## Damage enhancement by a scanned spot on a spinning disk

### Problem

A spinning-disk implanter carries silicon wafers through a stationary arsenic beam. A point on a wafer lies at distance $r$ from the disk axis and crosses the beam spot once per revolution. Along the arc that the point follows, the flux (ions per area and time) has a Gaussian profile of standard deviation $s$. The radial drive is stopped during the exposure, so that all passes are alike. The exposure begins and ends midway between two passes.

| Quantity | Symbol | Value |
|---|---|---|
| distance from disk axis | $r$ | 600 mm |
| rotation frequency | $f$ | 20 s⁻¹ |
| standard deviation of the spot | $s$ | 15 mm |
| dose per pass | $\phi$ | 5 × 10¹¹ cm⁻² |
| number of passes | $N$ | 2000 |

Damage is described by a model with constant coefficients. Each ion creates $g$ mobile defects, which disappear by dynamic annealing with lifetime $\tau$. Two mobile defects can also meet and form one stable defect. With $n$ the number of mobile defects per wafer area, stable defects form at the rate $kn^2$ per area. The depth profile of the mobile defects is taken as fixed and is absorbed into $k$. The assumed parameters are $g$ = 1000, $\tau$ = 0.01 ms and $k$ = 10⁻¹⁰ cm² s⁻¹.

The reference is a steady beam that delivers the same dose in the same time, hence with the same mean flux.

(a) Find the speed of the point, the time scale of a pass, the mean flux and the peak flux.

(b) Derive the ratio $E$ of the stable damage under the scanned spot to that under the steady beam, for a defect lifetime much shorter than $s/v$ and for passes that do not overlap. Evaluate it.

(c) Find the stable damage per area for both beams, and check the conditions used.

(d) A second species of mobile defect has an assumed lifetime $\tau_2$ = 1 ms, and its pairing coefficient is small enough for pairing to be left out of its population balance. Find the ratio for this species at the given rotation frequency and at twice that frequency.

### Solution

**(a) Motion and flux.** The period is $T=1/f$ = 50 ms. The speed is

$$v=2\pi r f ,$$

which gives 2π × 600 mm × 20 s⁻¹ = 75.4 m/s. The point travels the distance $s$ in the time

$$\theta=\frac{s}{v},$$

which is 15 mm / (75.4 m/s) = 0.199 ms.

Put $t=0$ at the centre of a pass. The flux at the point is then

$$J(t)=J_p\,e^{-t^2/(2\theta^2)} .$$

Since $\theta\ll T$, the integral over one period can be extended to infinite limits. The dose per pass is

$$\phi=\int_{-\infty}^{\infty}J\,dt=\sqrt{2\pi}\,\theta J_p .$$

The mean and peak fluxes follow:

$$\bar J=\frac{\phi}{T},\qquad J_p=\frac{\phi}{\sqrt{2\pi}\,\theta}.$$

Their values are $\bar J$ = 1.00 × 10¹³ cm⁻² s⁻¹ and $J_p$ = 1.00 × 10¹⁵ cm⁻² s⁻¹.

**(b) The enhancement.** With the loss by pairing left out, the mobile population obeys

$$\frac{dn}{dt}=gJ-\frac{n}{\tau}.$$

For $\tau\ll\theta$ the flux hardly changes during one lifetime. The population then follows the flux, $n(t)=g\tau J(t)$, and the rate of stable damage is quadratic in the instantaneous flux:

$$kn^2=k(g\tau)^2J^2 .$$

The prefactor is the same for both beams. Over one period, the ratio of the damage is therefore

$$E=\frac{\int J^2\,dt}{\bar J^{\,2}\,T}.$$

The square of the Gaussian is a narrower Gaussian, with

$$\int_{-\infty}^{\infty}J^2\,dt=J_p^2\int_{-\infty}^{\infty}e^{-t^2/\theta^2}\,dt=\sqrt{\pi}\,\theta J_p^2 .$$

The denominator is

$$\bar J^{\,2}\,T=\frac{\phi^2}{T}=\frac{2\pi\theta^2J_p^2}{T}.$$

Division gives

$$\boxed{E=\frac{T}{2\sqrt{\pi}\,\theta}=\frac{vT}{2\sqrt{\pi}\,s}}$$

Here $E$ is the full ratio of the two damages; the excess relative to the steady beam is $E-1$.

On the disk, $vT=2\pi r$, so that

$$E=\sqrt{\pi}\,\frac{r}{s}.$$

The result is √π × 600 mm / (15 mm) = 70.9. The units cancel, as they must in a ratio.

The rotation frequency has dropped out. A faster disk shortens each pass and the interval between passes by the same factor. The peak flux has dropped out too. If the point sits off the centre line of a spot whose profile is a product of a radial and an azimuthal factor, the radial factor multiplies $J_p$ alone, and $E$ keeps its value when the steady beam is matched to the mean flux at that point.

**(c) Stable damage and conditions.** Under the steady beam the mobile population is $\bar n=g\tau\bar J$ = 1.00 × 10¹¹ cm⁻². Here the start-up transient, of duration about $\tau$, is left out of an exposure of duration $NT$ = 100 s. The stable damage per area is

$$D_{\text{steady}}=k(g\tau\bar J)^2NT ,$$

or 10⁻¹⁰ cm² s⁻¹ × (1.00 × 10¹¹ cm⁻²)² × 100 s = 1.00 × 10¹⁴ cm⁻².

Under the scanned spot it is

$$D_{\text{scan}}=E\,D_{\text{steady}},$$

or 70.9 × 1.00 × 10¹⁴ cm⁻² = 7.09 × 10¹⁵ cm⁻². Both beams deliver the same dose, $N\phi$ = 1.00 × 10¹⁵ cm⁻². The difference in damage comes from the distribution of that dose in time.

Three conditions remain to be checked.

*Separate passes.* In $\int J^2\,dt$, the product of two neighbouring pulses contributes a cross term. Relative to the square of one pulse, its integral carries the factor $e^{-T^2/(4\theta^2)}$. With $T/\theta$ = 251, the exponent has magnitude 1.58 × 10⁴, so the pulses are separate.

*Short lifetime.* The ratio of the two times is $x=\theta/\tau$ = 19.9. Part (d) derives the factor $C(x)$ by which a finite lifetime multiplies $E$, and shows that

$$1-\frac{1}{2x^2}\le C(x)\le 1 .$$

The lifetime correction therefore lowers $E$ by at most 0.13 percent.

*Weak pairing.* Each pairing event removes two mobile defects, so the omitted loss rate is $2kn^2$. Its ratio to the retained loss rate $n/\tau$ is $2k\tau n$. Since the linear population never exceeds $g\tau J_p$, and the omitted loss can only lower it, this ratio is at most

$$\varepsilon=2kg\tau^2J_p ,$$

which is 0.020. The total loss rate per defect thus lies between $1/\tau$ and $(1+\varepsilon)/\tau$. In the short-lifetime limit, $n$ lies between $g\tau J/(1+\varepsilon)$ and $g\tau J$. Pairing therefore lowers $D_{\text{scan}}$ by at most the fraction $1-(1+\varepsilon)^{-2}$, or 3.9 percent.

**(d) A lifetime comparable with the pass.** For the second species $\theta/\tau_2$ = 0.199, so the population no longer follows the flux. The linear balance must be solved with its memory. For a general lifetime $\tau$, a single pass gives

$$n(t)=g\int_0^\infty J(t-a)\,e^{-a/\tau}\,da .$$

The integral of $n^2$ contains the overlap of two shifted pulses:

$$\int_{-\infty}^{\infty}J(t-a)J(t-b)\,dt=\sqrt{\pi}\,\theta J_p^2\,e^{-(a-b)^2/(4\theta^2)} .$$

The two orderings of $a$ and $b$ contribute equally. Let $w=|a-b|$ and let $b$ be the smaller age. The integral over $b$ is

$$2\int_0^\infty e^{-2b/\tau}\,db=\tau ,$$

and hence

$$\int_{-\infty}^{\infty}n^2\,dt=g^2\tau\,\sqrt{\pi}\,\theta J_p^2\int_0^\infty e^{-w^2/(4\theta^2)-w/\tau}\,dw .$$

In the short-lifetime limit this quantity was $g^2\tau^2\sqrt{\pi}\,\theta J_p^2$. The steady beam has $n=g\tau\bar J$ for any lifetime. With $y=w/\tau$, the enhancement is therefore $E_\tau=C(x)\,E$, where

$$C(x)=\int_0^\infty e^{-y-y^2/(4x^2)}\,dy=\sqrt{\pi}\,x\,e^{x^2}\operatorname{erfc}(x),\qquad x=\frac{\theta}{\tau}.$$

The closed form follows by completing the square. The bounds used in part (c) follow from $1-z\le e^{-z}\le1$ with $z=y^2/(4x^2)$, because $\int_0^\infty y^2e^{-y}\,dy=2$. They also show that $C\to1$ as $x\to\infty$, which recovers the boxed result.

Inserting $E=T/(2\sqrt{\pi}\,\theta)$ gives the compact form

$$E_\tau=\frac{T}{2\tau}\,e^{\theta^2/\tau^2}\operatorname{erfc}\!\left(\frac{\theta}{\tau}\right).$$

At the given rotation frequency, $C$ = 0.286 and the ratio is 0.286 × 70.9 = 20.2.

At twice the frequency, both $\theta$ and $T$ are halved. The product $vT$ and thus $E$ are unchanged, but $\theta/\tau_2$ falls to 0.0995. The factor becomes $C$ = 0.158, and the ratio is 11.2.

The single-pass treatment requires the mobile defects to disappear between passes. Even at the doubled frequency, the free decay factor over one period, $e^{-T/(2\tau_2)}$ with $T$ the original period, is 1.4 × 10⁻¹¹.

The integral for $C$ increases with $x$, so a faster disk lowers the enhancement at fixed mean flux. The mobile population averages over part of the pulse, which reduces its peak. In the short-lifetime limit this averaging vanishes, and with it the dependence on rotation frequency.

The enhancement falls steadily below the short-lifetime limit as the defects live longer, and at the doubled frequency the fall sets in at shorter lifetimes. The curves show $E_\tau$ against $\tau$ for $f$ = 20 s⁻¹ and for twice that frequency, with $r$ = 600 mm and $s$ = 15 mm held fixed.

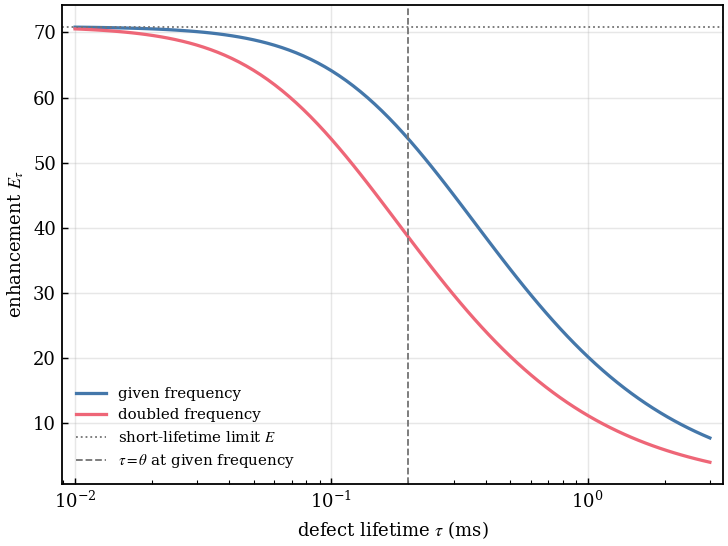

### Results

| Quantity | Value |
|---|---|
| enhancement in the short-lifetime limit | 70.9 |
| stable damage, steady beam | 1.00 × 10¹⁴ cm⁻² |
| stable damage, scanned spot | 7.09 × 10¹⁵ cm⁻² |
| enhancement for lifetime $\tau_2$, given frequency | 20.2 |
| enhancement for lifetime $\tau_2$, doubled frequency | 11.2 |

The damage values and the lifetime-dependent ratios belong to the model with its assumed parameters. The short-lifetime enhancement depends on $r$ and $s$ alone, under the premises of quadratic damage, a Gaussian spot and separate passes.